\section{Capture time of a dissolved metal at an array of dislocations}

A dissolved metal whose concentration exceeds the value in equilibrium with the dislocations of a crystal diffuses to them and is removed from solution. We derive the time constant of this removal for an array of parallel dislocations. The decay is first resolved into modes. The time constant of the slowest mode is then enclosed between two bounds in closed form, whose ratio tends to one as the spacing of the lines becomes large compared with their capture radius.

\subsection{Premises}

\begin{enumerate}
\item The dislocations are straight, parallel and immobile. Their density $\rho$, the number of lines crossing unit area normal to them, is constant in space and time.
\item The metal is a single mobile species of concentration $c$. Between the lines it obeys Fick's law with a constant, isotropic diffusion coefficient $D$. There is no drift, and there are no other sinks and no sources.
\item Each line is a cylindrical sink of fixed capture radius $r_0$. On its surface the concentration is held at the constant value $c_s$ that is in equilibrium with the captured metal.
\item The region that belongs to one line is represented by a coaxial circular cylinder of the same cross-sectional area. The radius $R$ of this cell is therefore fixed by
\begin{equation}
\pi R^2\rho=1 .
\label{eq:cell}
\end{equation}
All cells are equivalent, and no metal crosses their walls or their ends.
\item At $t=0$ the concentration has a uniform value $c_0>c_s$ throughout $r_0<r<R$, where $r$ is the distance from the line.
\end{enumerate}

Neither the initial state nor the boundary conditions depend on the azimuth or on the position along the line, so $c$ is a function of $r$ and $t$. Fick's law and conservation of the metal give
\begin{equation}
\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right),
\qquad c(r_0,t)=c_s,
\qquad \left.\frac{\partial c}{\partial r}\right|_{r=R}=0 .
\label{eq:diffusion}
\end{equation}

We measure distance in units of the cell radius, $s=r/R$, and use the abbreviations
\begin{equation}
\varepsilon=\frac{r_0}{R},\qquad a=\varepsilon^2,\qquad L=\ln\frac{R}{r_0},\qquad \ell=\frac{L}{1-a}.
\label{eq:abbrev}
\end{equation}
Here $a=\pi r_0^2\rho$ is the fraction of the volume occupied by the sinks, and the definition of $\ell$ implies $\ell=L+a\ell$. As a last premise we take the lines far enough apart that $L>1$, whence $\ell>1$ as well.

The normalized excess concentration $\psi=(c-c_s)/(c_0-c_s)$ satisfies
\begin{equation}
\frac{\partial\psi}{\partial t}=\frac{D}{R^2}\,\mathcal{L}\psi,
\qquad
\mathcal{L}=\frac{1}{s}\frac{\partial}{\partial s}\,s\,\frac{\partial}{\partial s},
\qquad \psi(s,0)=1 .
\label{eq:scaled}
\end{equation}
At every $t>0$ it obeys the homogeneous boundary conditions
\begin{equation}
f(\varepsilon)=0,\qquad f'(1)=0,
\label{eq:bc}
\end{equation}
written here for a general function $f$, with a prime denoting the derivative with respect to $s$.

Angle brackets denote the average over the volume in which the metal diffuses:
\begin{equation}
\langle f\rangle=\frac{2}{1-a}\int_\varepsilon^1 f(s)\,s\,ds ,
\qquad \langle 1\rangle=1 .
\label{eq:average}
\end{equation}
The fraction of the initial excess that is still dissolved at time $t$ is $S(t)=\langle\psi\rangle$. Averaging Eq.~\eqref{eq:scaled} and using the condition at the cell wall gives
\begin{equation}
\pi R^2(1-a)(c_0-c_s)\,\frac{dS}{dt}=-2\pi r_0D\left.\frac{\partial c}{\partial r}\right|_{r=r_0}.
\label{eq:balance}
\end{equation}
The left side is the rate of change of the number of dissolved atoms in the cell, and the right side is minus the diffusion current into the sink, both per unit length of line. The decay of $S$ thus measures the capture of the metal.

\subsection{Decay modes}

Let $f$ and $g$ both obey Eq.~\eqref{eq:bc}. In an integration by parts of $f\,(sg')'$ the boundary term $sfg'$ vanishes at $s=\varepsilon$ because $f$ does, and at $s=1$ because $g'$ does. The same holds with $f$ and $g$ interchanged, so
\begin{equation}
\langle f\,\mathcal{L}g\rangle=-\langle f'g'\rangle=\langle g\,\mathcal{L}f\rangle .
\label{eq:green}
\end{equation}

Separation of variables in Eq.~\eqref{eq:scaled} leads to the eigenvalue problem
\begin{equation}
\mathcal{L}\phi_n=-\mu_n\phi_n ,
\label{eq:eigen}
\end{equation}
with the conditions \eqref{eq:bc}. Since $\varepsilon>0$, this is a regular Sturm--Liouville problem with weight $s$. By the Sturm--Liouville theorem its eigenvalues are real and simple and form an unbounded sequence $\mu_1<\mu_2<\dots$; the eigenfunctions are orthogonal under the average \eqref{eq:average} and complete in the mean square; and $\phi_1$ has no zero inside the interval. Setting $f=g=\phi_n$ in Eq.~\eqref{eq:green} gives $\mu_n=\langle\phi_n'^2\rangle/\langle\phi_n^2\rangle$. This is positive, because a constant function that vanishes at $s=\varepsilon$ vanishes everywhere.

Mode $n$ therefore decays as $\exp(-t/\tau_n)$ with $\tau_n=R^2/(D\mu_n)$. We introduce the dimensionless time constant $\theta_n=2/\mu_n$ and eliminate $R^2$ by Eq.~\eqref{eq:cell}:
\begin{equation}
\tau_n=\frac{R^2\theta_n}{2D}=\frac{\theta_n}{2\pi D\rho}.
\label{eq:taun}
\end{equation}
The slowest decay rate is $1/\tau_1$, and the task is to find $\theta_1$.

By orthogonality, the coefficient of $\phi_n$ in the expansion of the initial state $\psi=1$ is $\langle\phi_n\rangle/\langle\phi_n^2\rangle$. Attaching the time factor to each term and averaging over the cell, we obtain
\begin{equation}
S(t)=\sum_{n=1}^\infty A_n e^{-t/\tau_n},
\qquad
A_n=\frac{\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle},
\qquad
\sum_{n=1}^\infty A_n=1 .
\label{eq:S}
\end{equation}
The last relation is Parseval's identity for the function $1$. None of the weights $A_n$ is negative.

With $x=\sqrt{\mu_n}$, Eq.~\eqref{eq:eigen} is Bessel's equation of order zero in the variable $xs$. In terms of the Bessel functions $J_\nu$ and $Y_\nu$ of the first and second kind, the solution that vanishes on the sink is
\begin{equation}
\phi_n(s)\propto J_0(xs)\,Y_0(x\varepsilon)-Y_0(xs)\,J_0(x\varepsilon).
\label{eq:mode}
\end{equation}
Since $J_0'=-J_1$ and $Y_0'=-Y_1$, where the derivatives are taken with respect to the argument, the condition at the cell wall becomes
\begin{equation}
J_1(x)\,Y_0(x\varepsilon)-Y_1(x)\,J_0(x\varepsilon)=0 .
\label{eq:bessel}
\end{equation}
Its smallest positive root $x_1$ gives $\theta_1=2/x_1^2$. This equation determines $\theta_1$ numerically for any given $\varepsilon$. To obtain a closed form with a bound on its error, we compare the slowest mode with an elementary function.

\subsection{The comparison profile and the mean capture time}

Define $W(s)$ as the solution of
\begin{equation}
\mathcal{L}W=-2
\label{eq:Weq}
\end{equation}
that obeys Eq.~\eqref{eq:bc}. This is Eq.~\eqref{eq:eigen} with its right side replaced by a constant. Multiplying by $s$ and integrating from $s$ to $1$, where $W'$ vanishes, gives
\begin{equation}
sW'(s)=1-s^2 .
\label{eq:Wslope}
\end{equation}
A second integration, starting from $W(\varepsilon)=0$, gives
\begin{equation}
W(s)=\ln\frac{s}{\varepsilon}-\frac{s^2-\varepsilon^2}{2}.
\label{eq:W}
\end{equation}
The function rises monotonically from zero at the sink to $W(1)=L-(1-a)/2$ at the wall.

Now put $f=W$ and $g=\phi_n$ in Eq.~\eqref{eq:green}. The left side is $-\mu_n\langle W\phi_n\rangle$ and the right side is $-2\langle\phi_n\rangle$, so that
\begin{equation}
\langle W\phi_n\rangle=\theta_n\langle\phi_n\rangle .
\label{eq:key}
\end{equation}
This identity connects every time constant with the known function $W$.

Its first consequence concerns the mean capture time $\bar t$. The fraction of the excess captured between $t$ and $t+dt$ is $-(dS/dt)\,dt$. An integration by parts and Eq.~\eqref{eq:S} then give
\begin{equation}
\bar t=-\int_0^\infty t\,\frac{dS}{dt}\,dt=\int_0^\infty S\,dt=\sum_{n=1}^\infty A_n\tau_n .
\label{eq:tbardef}
\end{equation}
On the other hand, Parseval's identity for the pair of functions $W$ and $1$, combined with Eq.~\eqref{eq:key}, reads
\begin{equation}
\langle W\rangle=\sum_{n=1}^\infty\frac{\langle W\phi_n\rangle\langle\phi_n\rangle}{\langle\phi_n^2\rangle}=\sum_{n=1}^\infty A_n\theta_n .
\label{eq:sumrule}
\end{equation}
Writing $M=\langle W\rangle$ and using Eq.~\eqref{eq:taun}, we find
\begin{equation}
\bar t=\frac{M}{2\pi D\rho}.
\label{eq:tbar}
\end{equation}

\subsection{Mean and variance of the comparison profile}

The bounds on $\theta_1$ will require three numbers: the mean $M$, the difference $\delta=W(1)-M$ between the largest value and the mean, and the variance $V=\mathrm{Var}(W)$. Here and below
\begin{equation}
\mathrm{Cov}(f,g)=\langle fg\rangle-\langle f\rangle\langle g\rangle,
\qquad \mathrm{Var}(f)=\mathrm{Cov}(f,f).
\label{eq:covdef}
\end{equation}

The substitution $u=s^2$ turns Eq.~\eqref{eq:average} into a uniform average over $a\le u\le1$, and Eq.~\eqref{eq:W} into
\begin{equation}
W=L+\tfrac12\left(\ln u-u+a\right).
\label{eq:Wu}
\end{equation}
For the uniform distribution, $\langle u\rangle=(1+a)/2$ and $\mathrm{Var}(u)=(1-a)^2/12$. The antiderivatives of $\ln u$, $u\ln u$ and $\ln^2u$ are, respectively, $u\ln u-u$, $\tfrac12u^2\ln u-\tfrac14u^2$ and $u\ln^2u-2u\ln u+2u$. Evaluating them between $a$ and $1$, with $\ln a=-2L$, and dividing by $1-a$ gives
\begin{equation}
\begin{aligned}
\langle\ln u\rangle&=-1+2a\ell,\\
\langle u\ln u\rangle&=-\tfrac14(1+a)+a^2\ell,\\
\langle\ln^2u\rangle&=2-4a\ell(L+1).
\end{aligned}
\label{eq:moments}
\end{equation}

The mean of Eq.~\eqref{eq:Wu} is thus $M=L+(-\tfrac12+a\ell)-\tfrac14(1-a)$, or
\begin{equation}
M=\Lambda+a\left(\ell+\tfrac14\right),
\qquad
\Lambda\equiv\ln\frac{R}{r_0}-\frac34 .
\label{eq:M}
\end{equation}
The constant $3/4$ has two parts. One half comes from averaging the logarithm in Eq.~\eqref{eq:W} over the cell. One quarter comes from averaging the parabolic term, which brings the slope to zero at the wall. Subtracting $M$ from $W(1)$ gives
\begin{equation}
\delta=\tfrac14-a\left(\ell-\tfrac14\right).
\label{eq:delta}
\end{equation}

For the variance, Eq.~\eqref{eq:moments} and the relation $L+a\ell=\ell$ yield
\begin{equation}
\mathrm{Var}(\ln u)=1-4a\ell^2,
\qquad
\mathrm{Cov}(u,\ln u)=\tfrac14(1+a)-a\ell .
\label{eq:logvar}
\end{equation}
By Eq.~\eqref{eq:Wu}, $V=\tfrac14\left[\mathrm{Var}(\ln u)+\mathrm{Var}(u)-2\,\mathrm{Cov}(u,\ln u)\right]$. Collecting the terms, we obtain
\begin{equation}
V=\frac{7}{48}-\frac{a(8-a)}{48}-a\ell\left(\ell-\tfrac12\right).
\label{eq:V}
\end{equation}
Because $0<a<1$ and $\ell>1$, the terms containing $a$ in Eqs.~\eqref{eq:M}, \eqref{eq:delta} and \eqref{eq:V} have definite signs, and
\begin{equation}
M>\Lambda,\qquad \delta<\frac14,\qquad V<\frac{7}{48}.
\label{eq:three}
\end{equation}
The mean of $W$ grows without limit as $L$ increases, while its spread about the mean stays bounded.

\subsection{Bounds on the slowest mode}

Write $\phi$ for $\phi_1$. Its value at the wall is not zero, for otherwise $\phi(1)=\phi'(1)=0$ and the uniqueness theorem for linear differential equations would make it vanish identically. We may therefore normalize it by $\phi(1)=1$. Having no interior zero, it is then positive for $\varepsilon<s\le1$, and $\langle\phi\rangle>0$. Dividing Eq.~\eqref{eq:key} by $\langle\phi\rangle$ gives
\begin{equation}
\theta_1=M+\frac{\mathrm{Cov}(W,\phi)}{\langle\phi\rangle}.
\label{eq:thetacov}
\end{equation}
We shall bound the numerator and the denominator of the last term separately.

Multiply Eq.~\eqref{eq:eigen} by $s$ and integrate from $s$ to the wall:
\begin{equation}
s\phi'(s)=\frac{2}{\theta_1}\int_s^1\phi(\sigma)\,\sigma\,d\sigma .
\label{eq:phislope}
\end{equation}
The integrand is positive, so $\phi$ increases with $s$ and nowhere exceeds its wall value $1$. Replacing $\phi$ by $1$ under the integral therefore gives an upper bound on the right side, namely $(1-s^2)/\theta_1$. By Eq.~\eqref{eq:Wslope} this equals $sW'/\theta_1$. Hence $0\le\phi'\le W'/\theta_1$, and integration between any two points $s_1\le s_2$ of the interval gives
\begin{equation}
0\le\phi(s_2)-\phi(s_1)\le\frac{W(s_2)-W(s_1)}{\theta_1}.
\label{eq:increments}
\end{equation}

A covariance can be expressed through such differences. If $s_1$ and $s_2$ are averaged independently according to Eq.~\eqref{eq:average}, which we denote by double brackets, multiplying out the product shows that
\begin{equation}
\mathrm{Cov}(f,g)=\tfrac12\bigl\langle\!\bigl\langle\,[f(s_2)-f(s_1)]\,[g(s_2)-g(s_1)]\,\bigr\rangle\!\bigr\rangle .
\label{eq:double}
\end{equation}
By Eq.~\eqref{eq:increments}, the differences of $\phi$ and of $W$ never have opposite signs, whichever of the two points is the larger. The difference of $\phi$ is at most $1/\theta_1$ times that of $W$ in magnitude. Inserting both facts in Eq.~\eqref{eq:double} gives
\begin{equation}
0\le\mathrm{Cov}(W,\phi)\le\frac{V}{\theta_1},
\qquad
\mathrm{Var}(\phi)\le\frac{V}{\theta_1^2}.
\label{eq:covbound}
\end{equation}
For the denominator, set $s_2=1$ in Eq.~\eqref{eq:increments} and average over $s_1$. The result is $1-\langle\phi\rangle\le\delta/\theta_1$, or
\begin{equation}
\langle\phi\rangle\ge\frac{\theta_1-\delta}{\theta_1}.
\label{eq:meanbound}
\end{equation}

Since the covariance is not negative, Eq.~\eqref{eq:thetacov} gives $\theta_1\ge M$. Together with Eq.~\eqref{eq:three} this implies
\begin{equation}
\theta_1-\delta>\Lambda-\tfrac14=L-1>0 .
\label{eq:positive}
\end{equation}
The right side of Eq.~\eqref{eq:meanbound} is thus positive, and we may divide by it. Equation~\eqref{eq:thetacov} then yields
\begin{equation}
0\le\theta_1-M\le\frac{V}{\theta_1-\delta}<\frac{7}{48(L-1)}.
\label{eq:gap}
\end{equation}
Substituting $M$ from Eq.~\eqref{eq:M}, we arrive at the enclosure
\begin{equation}
\Lambda<\theta_1<\Lambda+\Delta,
\qquad
\Delta=a\left(\ell+\tfrac14\right)+\frac{7}{48(L-1)}.
\label{eq:enclosure}
\end{equation}
As $R/r_0\to\infty$, the first term of $\Delta$ tends to zero like $Le^{-2L}$ and the second like $1/L$. It follows that $\theta_1-\ln(R/r_0)$ tends to $-3/4$, which establishes both the logarithm and the constant that accompanies it.

The following table compares the two bounds with the value of $\theta_1$ found by solving Eq.~\eqref{eq:bessel} numerically. In each row the root lies between them.

\begin{center}
\begin{tabular}{rcccc}
\hline
$R/r_0$ & $\Lambda$ & $\theta_1$ & $\Lambda+\Delta$ & $\theta_1/\Lambda-1$ (\%)\\
\hline
10 & 1.5526 & 1.6448 & 1.6903 & 5.9\\
100 & 3.8552 & 3.8937 & 3.8961 & 1.0\\
1000 & 6.1578 & 6.1818 & 6.1824 & 0.39\\
\hline
\end{tabular}
\end{center}

\subsection{The capture time}

Replacing $\theta_1$ by $\Lambda$ in Eq.~\eqref{eq:taun} defines the capture time $\tau_c=\Lambda/(2\pi D\rho)$. For $R\gg r_0$ the slowest decay rate is therefore
\begin{equation}
\boxed{\;\frac{1}{\tau_1}\simeq\frac{1}{\tau_c}=\frac{2\pi D\rho}{\ln(R/r_0)-\tfrac34},
\qquad \pi R^2\rho=1 .\;}
\label{eq:result}
\end{equation}
This result holds for fixed, parallel sinks with a constant surface concentration, for diffusion without drift at constant $D$, and for closed circular cells. Under these premises, and for $L>1$, Eq.~\eqref{eq:enclosure} gives the sign of its error and a bound on the size:
\begin{equation}
0<\frac{\tau_1}{\tau_c}-1<\frac{\Delta}{\Lambda}.
\label{eq:error}
\end{equation}
Since $\Lambda<M\le\theta_1$, the mean capture time of Eq.~\eqref{eq:tbar} lies in the same interval, $\tau_c<\bar t\le\tau_1$. None of these times depends on $c_0$ or $c_s$, which dropped out of Eq.~\eqref{eq:scaled}.

The actual error $\tau_1/\tau_c-1$, found by solving Eq.~\eqref{eq:bessel} numerically, is compared in the figure with its bound $\Delta/\Lambda$; both depend only on $R/r_0$. The error stays below the bound and falls from $5.9\,\%$ at $R/r_0=10$ to $0.39\,\%$ at $R/r_0=1000$. The bound is loose for closely spaced lines, but the two curves merge as the spacing grows, so that for a dilute array $\Delta/\Lambda$ is also a close estimate of the error.

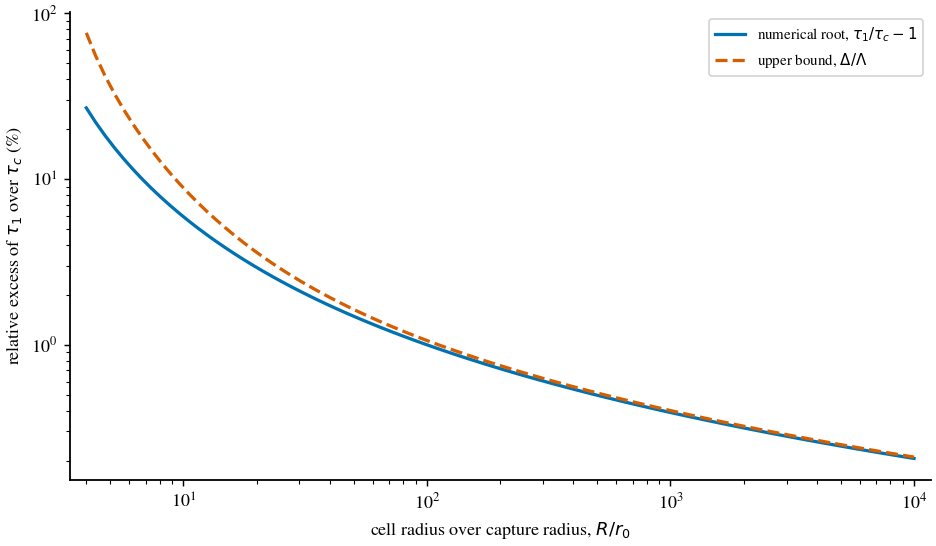

The dependence on the array follows from $\Lambda=-\tfrac12\ln(\pi\rho r_0^2)-\tfrac34$. Logarithmic differentiation of $\tau_c$ gives
\begin{equation}
\frac{\partial\ln\tau_c}{\partial\ln\rho}=-1-\frac{1}{2\Lambda},
\qquad
\frac{\partial\ln\tau_c}{\partial\ln r_0}=-\frac{1}{\Lambda}.
\label{eq:sensitivity}
\end{equation}
For large $\Lambda$ the capture time is thus close to inversely proportional to the dislocation density, and its sensitivity to the capture radius is smaller by a factor of about $\Lambda$.

It remains to find how much of the metal decays with the slowest time constant. By Eq.~\eqref{eq:S}, $1-A_1=\mathrm{Var}(\phi)/\langle\phi^2\rangle$. Using $\langle\phi^2\rangle\ge\langle\phi\rangle^2$ and then Eqs.~\eqref{eq:covbound}, \eqref{eq:meanbound}, \eqref{eq:three} and \eqref{eq:positive}, we find
\begin{equation}
1-A_1\le\frac{V}{(\theta_1-\delta)^2}<\eta,
\qquad
\eta\equiv\frac{7}{48(L-1)^2}.
\label{eq:weight}
\end{equation}
The sum in Eq.~\eqref{eq:S} is at least as large as its first term. It is also at most $e^{-t/\tau_1}$, because the weights add up to one and no mode decays more slowly than the first. Hence, for all $t\ge0$,
\begin{equation}
(1-\eta)\,e^{-t/\tau_1}<S(t)\le e^{-t/\tau_1}.
\label{eq:Sbounds}
\end{equation}
The dissolved excess follows a single exponential to within the fraction $\eta$. If $\eta<1$, taking logarithms shows that the time $t_p$ at which a fraction $p$ of the excess remains satisfies
\begin{equation}
\tau_1\ln\frac{1-\eta}{p}<t_p\le\tau_1\ln\frac1p .
\label{eq:tp}
\end{equation}

\subsection{Illustration: nickel in a damaged wafer backside}

We model the mechanically damaged layer on the back of a wafer as an array of parallel dislocations that satisfies the premises above, held at constant temperature. The cells are closed, so the times below refer to the nickel that is dissolved within this layer at $t=0$. The model has three assumed parameters: a dislocation density $\rho=10^{8}\ \mathrm{cm^{-2}}$, a capture radius $r_0=1\ \mathrm{nm}$, and a nickel diffusion coefficient $D=10^{-5}\ \mathrm{cm^2\,s^{-1}}$. The results are those of this model.

Equation~\eqref{eq:cell} gives a cell radius $R=564\ \mathrm{nm}$. Then $R/r_0=564$, $L=6.335$ and $\Lambda=5.585$, so the condition $L>1$ is met. With $2\pi D\rho=6280\ \mathrm{s^{-1}}$, Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{1}{\tau_c}=1120\ \mathrm{s^{-1}},
\qquad
\tau_c=0.8889\ \mathrm{ms}.
\label{eq:numbers}
\end{equation}
By Eq.~\eqref{eq:error}, $\tau_1$ exceeds this value by less than $\Delta/\Lambda=0.490\,\%$. The numerical solution of Eq.~\eqref{eq:bessel} is $x_1=0.5970$, which gives $\theta_1=5.612$ and $\tau_1=0.8932\ \mathrm{ms}$. The actual excess is $0.475\,\%$, within the bound. The logarithmic sensitivities of Eq.~\eqref{eq:sensitivity} are $-1.09$ for the dislocation density and $-0.179$ for the capture radius.

According to Eq.~\eqref{eq:weight}, the faster modes together carry less than $\eta=0.512\,\%$ of the initial excess; integration of the mode \eqref{eq:mode} gives $1-A_1=0.480\,\%$. By Eq.~\eqref{eq:tp}, the excess nickel dissolved in the model layer falls to a fraction $p=0.01$ of its initial value at a time between $4.109\ \mathrm{ms}$ and $4.113\ \mathrm{ms}$.